# Clark–Evans test for a micropipe map: solution key

## Question

The micropipes of a SiC wafer are mapped as points in a plane. Their density is $D$ = 1 per cm², known before the test. Let $R$ be the distance from a micropipe to the nearest other micropipe, and let $\bar R$ be the mean of $n$ independent distances of this kind.

(a) Show, for a homogeneous planar Poisson pattern, that

$$
E[\bar R]=\frac{1}{2\sqrt D},\qquad
\sigma_{\bar R}=\sqrt{\frac{4-\pi}{4\pi nD}} .
$$

(b) Obtain both formulas again by a method that starts from the number of micropipes in a disc.

(c) State what each derivation assumes.

(d) The exercise supplies $n$ = 50 distances with mean 0.40 cm. Test for clustering at the one-sided level 0.01.

## Conventions and common premises

The symbol $E$ denotes an expectation and $\mathrm{Var}$ a variance. The standard error $\sigma_{\bar R}$ is the standard deviation of $\bar R$. The null hypothesis is a homogeneous Poisson pattern of density $D$ on the whole plane.

The distance starts at a micropipe, so the pattern has to be described under the condition that a micropipe sits at a given position. Slivnyak's theorem supplies this description: given a point of a homogeneous Poisson pattern at that position, the other points form a Poisson pattern of the same density $D$. Put the given micropipe at the origin. Then $R$ is the distance from the origin to the nearest point of a Poisson pattern of density $D$, and the micropipe at the origin is not counted.

The $n$ distances are taken from $n$ wafers with independent patterns, one distance from each. They are therefore independent and share the law of $R$.

## Part (a): first derivation, by a growing disc

**Step 1: the probability of an empty disc.** This route uses two properties of the Poisson pattern:

- what happens in disjoint regions is independent;
- a region of small area $\delta A$ contains at least one point with probability $D\,\delta A+o(\delta A)$.

Let $S(r)=P(R>r)$ be the probability that the disc of radius $r$ about the origin is empty. The disc of radius $r+\delta r$ is empty if the smaller disc and the ring between the two circles are both empty. The ring has area $2\pi r\,\delta r+o(\delta r)$, and it is disjoint from the smaller disc. Hence

$$
S(r+\delta r)=S(r)\left[1-2\pi Dr\,\delta r+o(\delta r)\right].
$$

Subtract $S(r)$, divide by $\delta r$ and let $\delta r\to0$:

$$
\frac{dS}{dr}=-2\pi Dr\,S,\qquad S(0)=1 .
$$

Separation of variables gives

$$
S(r)=e^{-\pi Dr^2}.
$$

The probability density of $R$ is $f(r)=-S'(r)=2\pi Dr\,e^{-\pi Dr^2}$ for $r\ge0$.

**Step 2: the mean distance.** Integrate by parts. The boundary term $rS(r)$ vanishes at $r=0$ and as $r\to\infty$, so

$$
E[R]=-\int_0^\infty rS'(r)\,dr=\int_0^\infty e^{-\pi Dr^2}\,dr .
$$

The Gaussian integral $\int_0^\infty e^{-br^2}dr=\tfrac12\sqrt{\pi/b}$, valid for $b>0$, with $b=\pi D$ gives

$$
E[R]=\frac12\sqrt{\frac{\pi}{\pi D}}=\frac{1}{2\sqrt D}.
$$

**Step 3: the variance.** The boundary term $r^2S(r)$ also vanishes at both ends. Therefore

$$
E[R^2]=\int_0^\infty 2r\,e^{-\pi Dr^2}\,dr
=\left[-\frac{e^{-\pi Dr^2}}{\pi D}\right]_0^\infty=\frac{1}{\pi D}.
$$

Subtraction of the squared mean gives

$$
\mathrm{Var}(R)=\frac1{\pi D}-\frac1{4D}=\frac{4-\pi}{4\pi D}.
$$

**Step 4: the mean of $n$ distances.** Expectation is linear, so $E[\bar R]=E[R]$. The covariances of independent distances vanish, and the variance of their sum is $n\,\mathrm{Var}(R)$. Division of the sum by $n$ divides its variance by $n^2$:

$$
\mathrm{Var}(\bar R)=\frac{n\,\mathrm{Var}(R)}{n^2}=\frac{4-\pi}{4\pi nD}.
$$

The square root is the stated standard error. It can be written as $\sigma_{\bar R}=c/\sqrt{nD}$, where $c=\sqrt{(4-\pi)/(4\pi)}$ has the value 0.261.

## Part (b): second derivation, by counting in a fixed disc

**Step 1: condition on the count.** Draw a disc of fixed radius $a$ about the origin. Let $N$ be the number of other micropipes in it. This route uses two different properties of the Poisson pattern:

- $N$ has a Poisson distribution with mean $\mu=\pi Da^2$;
- given $N$, the $N$ positions are independent and uniform over the disc.

Define the truncated distance $R_a=\min(R,a)$. One uniform position lies farther than $va$ from the origin with probability $1-v^2$, where $0\le v<1$. All $N$ positions do so with probability

$$
P(R_a>va\mid N)=(1-v^2)^N .
$$

This also holds for $N=0$, because then $R_a=a$ and the probability is 1.

**Step 2: the conditional mean.** For a variable between 0 and 1, the expectation is the integral of the probability of exceeding $v$. Hence

$$
I_N\equiv\frac{E[R_a\mid N]}{a}=\int_0^1(1-v^2)^N\,dv,\qquad I_0=1 .
$$

For $N\ge1$, integrate by parts. The boundary term is zero:

$$
I_N=2N\int_0^1v^2(1-v^2)^{N-1}dv .
$$

Replace $v^2$ by $1-(1-v^2)$. The right side becomes $2N(I_{N-1}-I_N)$, which gives the recurrence

$$
(2N+1)I_N=2N\,I_{N-1}.
$$

**Step 3: average over the count.** Let

$$
G(\mu)=\sum_{N=0}^\infty\frac{\mu^N}{N!}I_N,\qquad
M(\mu)=e^{-\mu}G(\mu).
$$

Then $E[R_a]=aM(\mu)$. Since $0\le I_N\le1$, the power series converges for every $\mu$ and may be differentiated term by term. The recurrence gives

$$
2\mu G'+G=\sum_{N=0}^\infty(2N+1)I_N\frac{\mu^N}{N!}
=1+\sum_{N=1}^\infty2N\,I_{N-1}\frac{\mu^N}{N!}=1+2\mu G .
$$

Insert $G=e^\mu M$ and $G'=e^\mu(M'+M)$, then multiply by $e^{-\mu}$. The terms $2\mu M$ cancel:

$$
2\mu M'+M=e^{-\mu}.
$$

Division by $2\sqrt\mu$ turns the left side into a derivative:

$$
\frac{d}{d\mu}\left(\sqrt\mu\,M\right)=\frac{e^{-\mu}}{2\sqrt\mu}.
$$

At $\mu=0$ the product $\sqrt\mu\,M$ is zero, because $M(0)=I_0=1$. Integrate from zero and substitute $t=x^2$:

$$
\sqrt\mu\,M(\mu)=\int_0^\mu\frac{e^{-t}}{2\sqrt t}\,dt
=\int_0^{\sqrt\mu}e^{-x^2}dx=\frac{\sqrt\pi}{2}\,\mathrm{erf}(\sqrt\mu).
$$

With $\sqrt\mu=a\sqrt{\pi D}$ the truncated mean is

$$
E[R_a]=aM(\mu)=\frac{1}{2\sqrt D}\,\mathrm{erf}\!\left(a\sqrt{\pi D}\right).
$$

**Step 4: remove the truncation.** As $a$ grows, $R_a$ increases to $R$. The monotone convergence theorem allows the limit to be taken in the expectation. The error function tends to 1, so

$$
E[R]=\frac1{2\sqrt D}.
$$

**Step 5: the second moment.** For given $N$,

$$
\frac{E[R_a^2\mid N]}{a^2}=\int_0^12v(1-v^2)^N\,dv=\frac1{N+1}.
$$

The Poisson average is

$$
E[R_a^2]=a^2e^{-\mu}\sum_{N=0}^\infty\frac{\mu^N}{(N+1)!}
=a^2\,\frac{1-e^{-\mu}}{\mu}
=\frac{1-e^{-\pi Da^2}}{\pi D}.
$$

Monotone convergence applies to $R_a^2$ as well, and $a\to\infty$ gives $E[R^2]=1/(\pi D)$.

**Step 6: the standard error.** Expand the square of $\bar R$. It contains $n$ squared distances and $n(n-1)$ ordered products of different distances. Independence factorises the expectation of each product:

$$
E[\bar R^2]=\frac{n}{n^2}\,\frac1{\pi D}+\frac{n(n-1)}{n^2}\,\frac1{4D}
=\frac1{4D}+\frac1n\left(\frac1{\pi D}-\frac1{4D}\right).
$$

Subtract $E[\bar R]^2=1/(4D)$:

$$
\mathrm{Var}(\bar R)=\frac1n\left(\frac1{\pi D}-\frac1{4D}\right)
=\frac{4-\pi}{4\pi nD}.
$$

The square root is the standard error of part (a).

## Part (c): what each route assumes

**The first route** uses local properties of the pattern: independence between disjoint regions, and a probability proportional to area for a small region. The distribution of the count in a large disc is not an input. The exponential form of $S(r)$ follows from the differential equation.

**The second route** uses properties of a whole disc: a Poisson count, and independent uniform positions once the count is given. It does not use the differential equation for an empty disc. Its limit $a\to\infty$ rests on monotone convergence. The two sets of inputs are both properties of the homogeneous Poisson pattern.

**Both routes** assume the following:

1. Each micropipe is one point of the map, and the density is the same everywhere.
2. Slivnyak's theorem describes the pattern around the micropipe from which a distance is measured.
3. The pattern extends over the plane, so that no wafer edge hides a neighbour.
4. The $n$ distances are independent. The formula for $E[\bar R]$ needs their common law alone, while the standard error also needs zero covariances.

**Effect of an edge.** Suppose that each starting micropipe lies at least $a$ from the wafer edge, and that the search stops at radius $a$, with $a$ recorded if no neighbour is found. The recorded distance is then $R_a$. By Step 3 of part (b), its mean falls short of $E[R]$ by the fraction

$$
1-\mathrm{erf}\!\left(a\sqrt{\pi D}\right).
$$

For $a$ = 2 cm and the given density this fraction is 5.35 × 10⁻⁷. The resulting shift of the mean is less than a thousandth of the standard error in part (d).

**Why one distance is taken from each wafer.** Two micropipes on one wafer can be nearest neighbours of each other. Their two distances are then the same number and are not independent draws.

The probability of this event follows from the Poisson premise. Suppose that a neighbour lies at distance $r$. The two are mutual nearest neighbours if no further micropipe lies in the union of the two discs of radius $r$ centred on them. The overlap of these discs has area $r^2(2\pi/3-\sqrt3/2)$, so their union has area

$$
\left(2\pi-\frac{2\pi}{3}+\frac{\sqrt3}{2}\right)r^2
=\left(\frac{4\pi}{3}+\frac{\sqrt3}{2}\right)r^2\equiv\kappa r^2 .
$$

The expected number of candidate neighbours between $r$ and $r+dr$ is $2\pi Dr\,dr$. By Slivnyak's theorem for two given points, the union is free of others with probability $e^{-\kappa Dr^2}$. At most one candidate can satisfy the condition, apart from ties of probability zero, so the expected number of successful candidates is the required probability:

$$
p_{\rm mutual}=\int_0^\infty2\pi Dr\,e^{-\kappa Dr^2}dr=\frac{\pi}{\kappa}
=\frac{6\pi}{8\pi+3\sqrt3}.
$$

Its value is 0.622, whatever the density. Hence more than half of the micropipes in a Poisson pattern belong to such pairs, and the distances from all micropipes of one map do not meet premise 4.

## Part (d): the test

**The direction of the test.** A pattern of tight pairs shows why a small mean points to clustering. Let the first members of the pairs form a Poisson pattern of density $D/2$. Give each a partner at a fixed distance $s$ in a random direction. The total density is again $D$. Every micropipe has its partner at distance $s$, so $R\le s$ and $E[R]\le s$. If $s<1/(2\sqrt D)$, the mean lies below the Poisson value at the same density.

The density must be held fixed in this comparison. A Poisson pattern of density $D'>D$ has mean $1/(2\sqrt{D'})$, which is also smaller than $1/(2\sqrt D)$, although it is not clustered. A small $\bar R$ therefore signals clustering under the premise that $D$ is the true density of the wafers examined.

**The decision rule.** The distances are independent, have one law and have finite variance. By the central limit theorem, the standardised mean

$$
z=\frac{\bar R-1/(2\sqrt D)}{\sigma_{\bar R}}
$$

tends to a standard normal variable as $n\to\infty$. The test uses this limiting law for the given $n$. Let $z_\alpha$ be the value that a standard normal variable exceeds with probability $\alpha$. At level $\alpha$, the Poisson pattern is rejected in favour of clustering if

$$
\bar R<\frac1{2\sqrt D}-z_\alpha\,\sigma_{\bar R}.
$$

A mean that is smaller than $1/(2\sqrt D)$ but above this threshold does not lead to rejection.

**Numbers.** For $D$ = 1 per cm² and $n$ = 50:

- expected mean distance: 0.500 cm;
- standard error: 0.0370 cm;
- critical value $z_\alpha$ at level 0.01: 2.33;
- threshold for the observed mean: 0.414 cm;
- observed mean: 0.40 cm;
- standardised mean $z$: −2.71;
- one-sided tail probability in the normal limit: 0.00341.

The observed mean lies below the threshold. The homogeneous Poisson pattern is rejected at the stated level, and the deviation has the direction of clustering.

**The sample size behind the decision.** Write the observed mean as $\bar R=q/(2\sqrt D)$ with $q<1$. Insert it in the decision rule:

$$
\frac{1-q}{2\sqrt D}>z_\alpha\sqrt{\frac{4-\pi}{4\pi nD}} .
$$

Both sides are positive for $\alpha<1/2$. Squaring them and cancelling $4D$ gives

$$
n>\frac{(4-\pi)\,z_\alpha^2}{\pi(1-q)^2}.
$$

The density has dropped out. Here $q$ is 0.800, and the right side is 37.0. The supplied number of distances exceeds it, in agreement with the rejection.

The mean distance $\bar R$ below which the Poisson pattern is rejected is plotted against $n$, with $D$ = 1 per cm² and the one-sided level 0.01 held fixed. The threshold rises towards the Poisson expectation as $n$ grows and crosses the observed mean of 0.40 cm at $n$ = 37.0. The supplied sample lies to the right of this crossing, below the threshold.

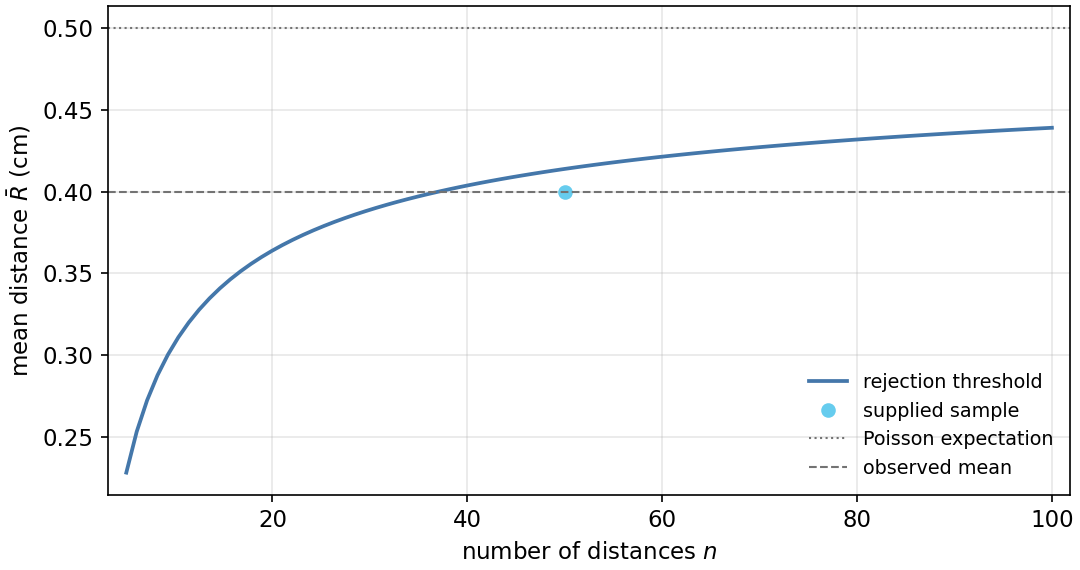

